Channel-length intersection method for source-drain resistance

The total resistance of a transistor contains the channel and everything in series with it: the metal contacts, the SiGe source and drain, and the regions that join them to the channel. Transistors that differ in channel length alone, measured at several gate biases, allow the series part to be separated from the channel part. The separation rests on a family of straight lines with a common point.

Conventions and premises

The device is a p-channel transistor. The source-drain voltage V_SD = V_S − V_D and the source-gate voltage V_SG = V_S − V_G are positive, and the current I is counted positive from source to drain. The magnitude of the threshold voltage is V_Tp, and the overdrive is V_ov = V_SG − V_Tp > 0. The mask length is L_mask, and the electrical channel length is L = L_mask − ΔL > 0. The width W and the gate capacitance per area C_ox are the same for all devices.

The premises are:

(a) The channel is described by the gradual-channel approximation with drift current, a charge proportional to the local overdrive, and no gate current. The threshold of a given device does not depend on the current.

(b) The source and drain sides are ohmic resistances R_S and R_D, with R_SD = R_S + R_D > 0.

(c) The mobility μ is uniform along the channel. It may depend continuously on the gate overdrive, but it does not depend on the channel length.

(d) R_SD and ΔL depend neither on the channel length nor on the gate bias.

(e) Devices of different length are compared at equal V_ov. If V_Tp differs between them, V_SG is adjusted for each device so that V_ov is equal.

Step 1: the channel

Let y run from 0 at the source end of the channel to L at the drain end. Let u(y) be the potential at the source end minus the potential at y, so that u(0) = 0 and u(L) = U, where U is the voltage across the channel alone. The source end lies below the source terminal by I R_S. The overdrive at the source end is therefore

V_i = V_ov − I R_S.

At position y the hole charge per area is C_ox (V_i − u), which is positive along the whole channel for V_i > U. The electric field towards the drain is du/dy, so the drift current is

I = W μ C_ox (V_i − u) du/dy.

Without gate current, I is the same at every y. Integration over the channel gives

I L = W μ C_ox ∫₀^U (V_i − u) du = W μ C_ox (V_i − U/2) U.

The bracket is the mean of the overdrives at the two ends, V_m = V_i − U/2. The mobility of premise (c) is taken as a function of this mean. Division by I and by the prefactors yields the channel resistance

U/I = L/(W μ C_ox V_m).   (1)

Step 2: the series resistances

The voltage between the terminals is the sum of the three drops,

V_SD = U + I R_SD.   (2)

Dividing (2) by I and inserting (1) gives the total resistance

R_tot = V_SD/I = R_SD + L/(W μ C_ox V_m).   (3)

The mean overdrive still contains the current. With U = V_SD − I (R_S + R_D) it becomes

V_m = V_ov − I R_S − V_SD/2 + I (R_S + R_D)/2
    = V_ov − V_SD/2 − I (R_S − R_D)/2.   (4)

Step 3: the linear regime

The linear regime is the limit V_SD → 0 at fixed V_ov. Since U ≥ 0, equation (2) gives 0 ≤ I R_SD ≤ V_SD, so I → 0. By (4), V_m → V_ov, and by continuity μ tends to its value μ(V_ov). Equation (3) becomes

R_tot = R_SD + (L_mask − ΔL)/[W μ(V_ov) C_ox V_ov].   (5)

The voltage drop across R_S therefore leaves no correction to the overdrive in this limit, whatever the division of R_SD between the two sides.

For R_S = R_D, the last term of (4) vanishes at any current. Equation (3) then has the form (5) at finite V_SD as well, with V_ov replaced by V_ov − V_SD/2 both in the explicit factor and in the argument of μ. The derivation requires V_i > U in this case too.

Step 4: the common point

Define the slope

m(V_ov) = 1/[W μ(V_ov) C_ox V_ov].   (6)

At fixed overdrive, (5) is a straight line in L_mask:

R_tot = R_SD + m (L_mask − ΔL) = b + m L_mask,   b = R_SD − m ΔL.   (7)

Setting L_mask = ΔL removes the term with m, so every line passes through the point (ΔL, R_SD). To show that two lines meet nowhere else, subtract their equations for overdrives 1 and 2:

0 = (m₁ − m₂)(L_mask − ΔL).

If m₁ ≠ m₂, it follows that L_mask = ΔL, and then (7) gives R_tot = R_SD. The condition m₁ ≠ m₂ means that the products μ V_ov differ at the two overdrives. If the products are equal, the two lines coincide and determine no point.

This proves the result: under premises (a) to (e), lines of R_tot against L_mask for overdrives with different μ V_ov cross at

(L_mask, R_tot) = (ΔL, R_SD).

The crossing corresponds to L = 0. It is reached by extrapolating the lines measured at L > 0.

Step 5: extraction from fitted lines

Let two fitted lines have slopes m₁, m₂ and intercepts b₁, b₂. Equating b₁ + m₁ L_mask and b₂ + m₂ L_mask gives

ΔL = −(b₁ − b₂)/(m₁ − m₂),   R_SD = (m₁ b₂ − m₂ b₁)/(m₁ − m₂).   (8)

Neither μ nor C_ox is needed for these two quantities. With more than two overdrives, (7) states that the points (m, b) lie on one straight line, whose slope is −ΔL and whose intercept at m = 0 is R_SD.

The method yields the sum R_S + R_D. Equation (5) contains no other combination of R_S and R_D, so the data do not determine how the sum is divided between source and drain, or between metal contact and semiconductor.

Step 6: consequences of a violated premise

Suppose that R_SD takes the values R₁ and R₂ at the two overdrives, with m₁ > m₂. The lines R₁ + m₁ (L_mask − ΔL) and R₂ + m₂ (L_mask − ΔL) then cross at

L_× = ΔL − (R₁ − R₂)/(m₁ − m₂),   R_× = (m₁ R₂ − m₂ R₁)/(m₁ − m₂).   (9)

For R₁ > R₂ the apparent ΔL is too small. Moreover, R_× = R₂ − m₂ (R₁ − R₂)/(m₁ − m₂), so the apparent series resistance lies below both R₁ and R₂. The same formulas describe a constant reading offset on one line. A small slope difference m₁ − m₂ magnifies its effect.

A common crossing of many lines does not by itself prove the premises. Two violations leave it intact.

First, let R_SD = R₀ + κ m(V_ov), where κ is a constant length. The series path then contains a part that responds to the gate like an additional piece of channel of length κ.

Second, let the stress from the SiGe regions make the mobility depend on length according to the model

1/μ(L, V_ov) = [1/μ_∞(V_ov)] (1 − a/L),   L > a > 0,   (10)

where a is a constant length and μ_∞ is the long-channel limit. The mobility then rises as the channel becomes shorter. The channel term is m (1 − a/L) L = m (L − a), with m now formed from μ_∞.

With both changes the total resistance is

R_tot = R₀ + κ m + m (L_mask − ΔL − a)
      = R₀ + m [L_mask − (ΔL + a − κ)].   (11)

All lines still share one point, now at (ΔL + a − κ, R₀). The stress term alone shifts the apparent ΔL by a and leaves the apparent resistance correct. The gate-dependent term alone shifts the apparent ΔL by −κ and omits the part κ m from the resistance.

Numerical illustration: p-channel transistors with SiGe source and drain

Consider a model set of transistors of width 1000 nm with mask lengths of 50 nm, 80 nm and 110 nm. The following made-up readings are values of R_tot in the limit V_SD → 0, listed in order of increasing mask length:

V_ov = 0.4 V: 504 Ω, 744 Ω, 984 Ω
V_ov = 0.6 V: 409 Ω, 574 Ω, 739 Ω
V_ov = 0.8 V: 371 Ω, 506 Ω, 641 Ω

In each row the three readings lie on a straight line. The slopes, obtained from the shortest and longest devices, are

m₁ = 8 Ω/nm,   m₂ = 5.50 Ω/nm,   m₃ = 4.50 Ω/nm.

Extrapolation to L_mask = 0 gives the intercepts

b₁ = 104 Ω,   b₂ = 134 Ω,   b₃ = 146 Ω.

Applying (8) to the first and third lines gives

ΔL = −(b₁ − b₃)/(m₁ − m₃) = 12 nm,
R_SD = (m₁ b₃ − m₃ b₁)/(m₁ − m₃) = 200 Ω.

The second line passes through the same point. In the shortest device at the highest overdrive, R_SD makes up 53.9 percent of the total resistance.

The plot below shows the model readings and their extrapolated lines against mask length, at fixed overdrives of 0.4 V, 0.6 V and 0.8 V and a width of 1000 nm. The three lines cross at L_mask = 12 nm and R_tot = 200 Ω, to the left of all the readings. Below this mask length the order of the lines is reversed.

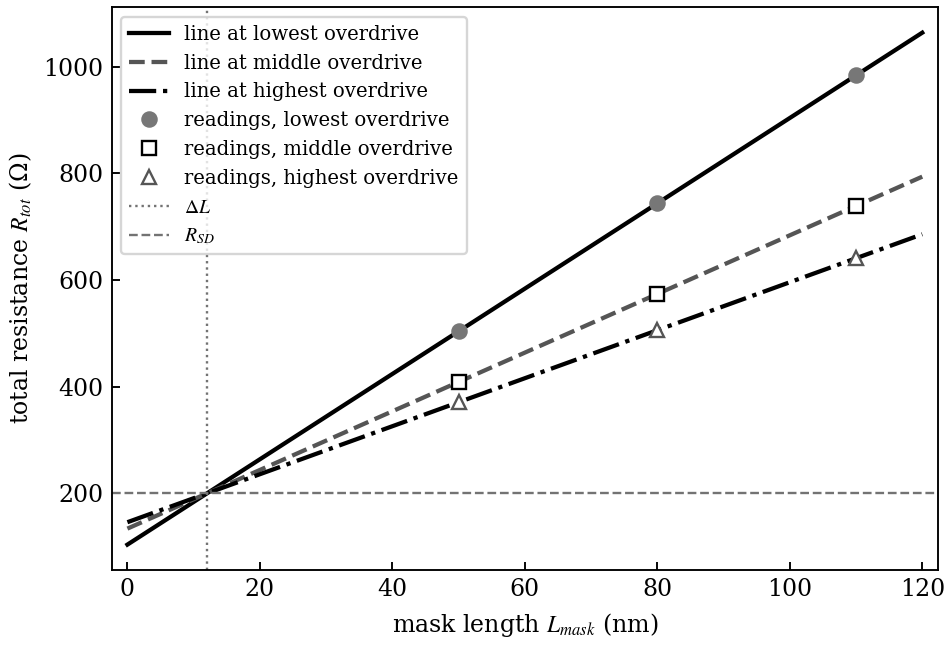

The slopes also give the mobility once C_ox is specified. For an assumed C_ox of 0.03 F/m², equation (6) yields 104, 101 and 92.6 cm²/(V s) in order of increasing overdrive. The mobility falls with overdrive in this model set, and the lines nevertheless share one point, as premise (c) allows.

The effect of a reading error follows from (9). An offset of +1 Ω on the whole first line, combined with the third line, changes the extracted ΔL by −0.286 nm and the extracted R_SD by −1.29 Ω. The same offset on the second line, combined with the third, changes ΔL by −1 nm, a larger shift because the slopes are closer together.

Finally, let the mobility follow (10) with an assumed stress length a = 5 nm, while R_SD remains independent of gate bias. By (11), the same readings then correspond to ΔL = 7 nm and to the unchanged R_SD = 200 Ω. In this alternative the mobility of the shortest device exceeds its long-channel limit by a factor of 1.13. The resistance readings are identical in the two models, so an independent determination of ΔL or of μ(L) is needed to distinguish them; the extracted source-drain resistance is the same in both.